SOLUTION KEY: Back transfer in an optically excited Ru dimer

Question

A symmetric mixed-valence Ru(II)–Ru(III) dimer in water is modelled by two electronic states coupled to a classical, overdamped harmonic bath. A short pulse moves an electron from one metal to the other while the bath stands still. The state so prepared is D; the state before the pulse is A. Find the reorganisation energy λ, the bath relaxation time τ and the coupling V, with their errors, and test the model on the surviving population.

The readings were made for this exercise and are rounded; the errors are independent standard deviations. The temperature is T = 298 K.

Vertical excitation energy: E = 0.90 ± 0.02 eV
Time of greatest loss rate: t* = 0.35 ± 0.02 ps
Loss rate −d(ln P_D)/dt at t*: k* = 0.80 ± 0.03 ps⁻¹
Population of D at t_f = 1.5 ps: P_D = 0.77 ± 0.01

Solution

(a) The gap

Let U be the mean energy of A minus that of D. By symmetry ΔG = 0, so U = +λ when the bath is at equilibrium with D, and U = −λ when it is at equilibrium with A. The pulse leaves the bath at equilibrium with A. For single-exponential relaxation, C_cl(t)/C_cl(0) = exp(−t/τ), and therefore

U(t) = λ[1 − 2 exp(−t/τ)].

(b) The rate

To second order in V,

k(t) = (2V²/ħ²) Re ∫₀ᵗ ds exp[−g(s) − (i/ħ) ∫ U(u) du], with u from t−s to t.

Here g(s) = (1/ħ²) ∫₀ˢ (s−u) C(u) du, and C is the equilibrium gap correlation function in D. Equal curvatures of the two wells make the fluctuations after the pulse the same as at equilibrium. For the classical overdamped bath, C(u) = λ(2k_BT − iħ/τ) exp(−u/τ), so

g(s) = (2λk_BTτ²/ħ² − iλτ/ħ)[exp(−s/τ) + s/τ − 1].

Let Δ² = 2λk_BT. Fast dephasing means that the integrand dies within about ħ/Δ, before the bath moves appreciably. Then g(s) → Δ²s²/(2ħ²), the phase becomes U(t)s/ħ, and the upper limit may be set to infinity. The Gaussian integral gives the instantaneous Marcus rate:

k(t) = (V²/ħ) √(π/(λk_BT)) exp[−U(t)²/(4λk_BT)].

(c) The parameters

The vertical excitation energy is −U(0), so λ = E.

The rate is greatest at U = 0, where exp(−t*/τ) = 1/2. Hence τ = t*/ln 2.

At that time the exponential factor is 1. Hence V² = ħk* √(λk_BT/π).

(d) Errors

The first relation gives δλ = δE, and the second gives δτ = δt*/ln 2. The logarithm of the third is

ln V = ½ ln k* + ¼ ln λ + constant,

so that (δV/V)² = (δk*/2k*)² + (δE/4E)².

Results:
λ = 0.90 ± 0.02 eV
τ = 0.50 ± 0.03 ps
V = 6.7 ± 0.1 meV

The rate reading contributes 1.9 % to the error of V, and the energy reading 0.56 %.

(e) Check of fast dephasing

The inferred values give ħ/Δ = 3.1 fs, less than a hundredth of τ. Evaluating the integral in (b) with the complete g and U reproduces k* at t* to within 1 %. The integral is smaller at t* − δt* and at t* + δt* than at t*, so it has a maximum within the reading error of t*.

(f) Test on the population

Neglect return from A, and let the survivors keep the Gaussian gap distribution. Then dP_D/dt = −k(t)P_D and P_D = exp(−h), with h = ∫ k dt from 0 to t_f.

For a complete sweep through resonance at constant speed |dU/dt|, the Gaussian integral gives

h = 2πV²/(ħ|dU/dt|).

The hot yield is 1 − exp(−h), which reduces to h when h is small. At the crossing dU/dt = λ/τ, which gives h = 0.242.

The speed (λ − U)/τ changes during the sweep, so the test uses the full integral. With z = t/t*, it contains the readings alone:

h = k*t* ∫ exp[−(E/4k_BT)(1 − 2^(1−z))²] dz, with z from 0 to t_f/t*.

This gives h = 0.259. The errors of V and λ are correlated, because both contain E; the error of h is therefore taken from the readings. Each of E and t* is shifted up and down by its error, and half the resulting change in h is its contribution. The contribution of k* is hδk*/k*. Adding the three in quadrature gives δh = 0.018, and δP_D = P_D δh.

The plot below shows the instantaneous Marcus rate k(t) for the inferred λ, τ and V at T = 298 K, once with the exponential relaxation of U and once with U swept at the constant speed λ/τ it has at the crossing. Because the real sweep slows down, its rate is lower before t* but has a longer tail after it. The tail outweighs the early deficit, so the area under the curve, h, is larger than the constant-speed estimate.

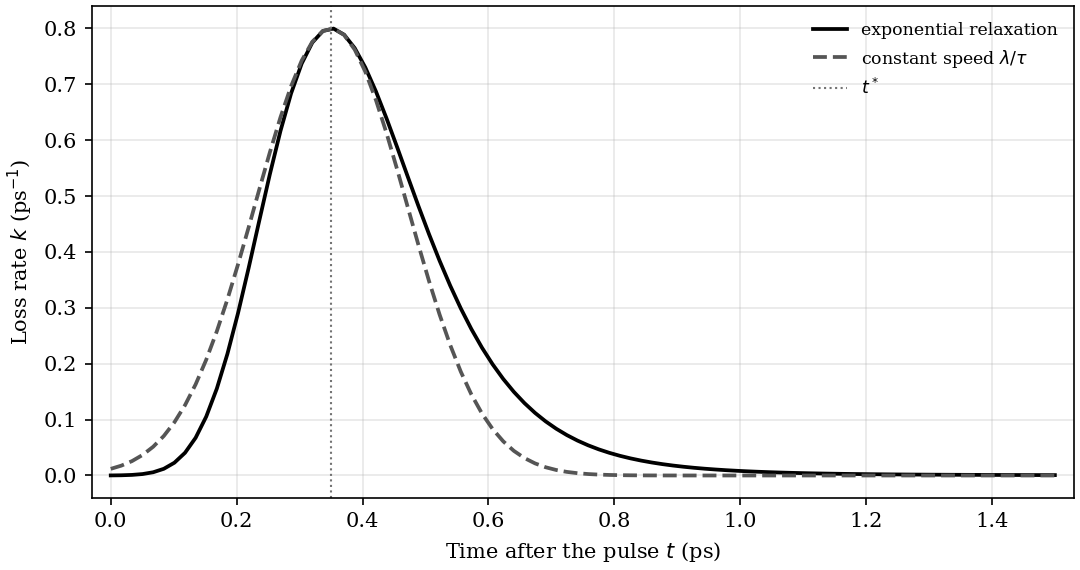

Predicted: P_D = 0.772 ± 0.014
Read: P_D = 0.77 ± 0.01

The difference is smaller than the combined error, so the population reading is consistent with the inferred model.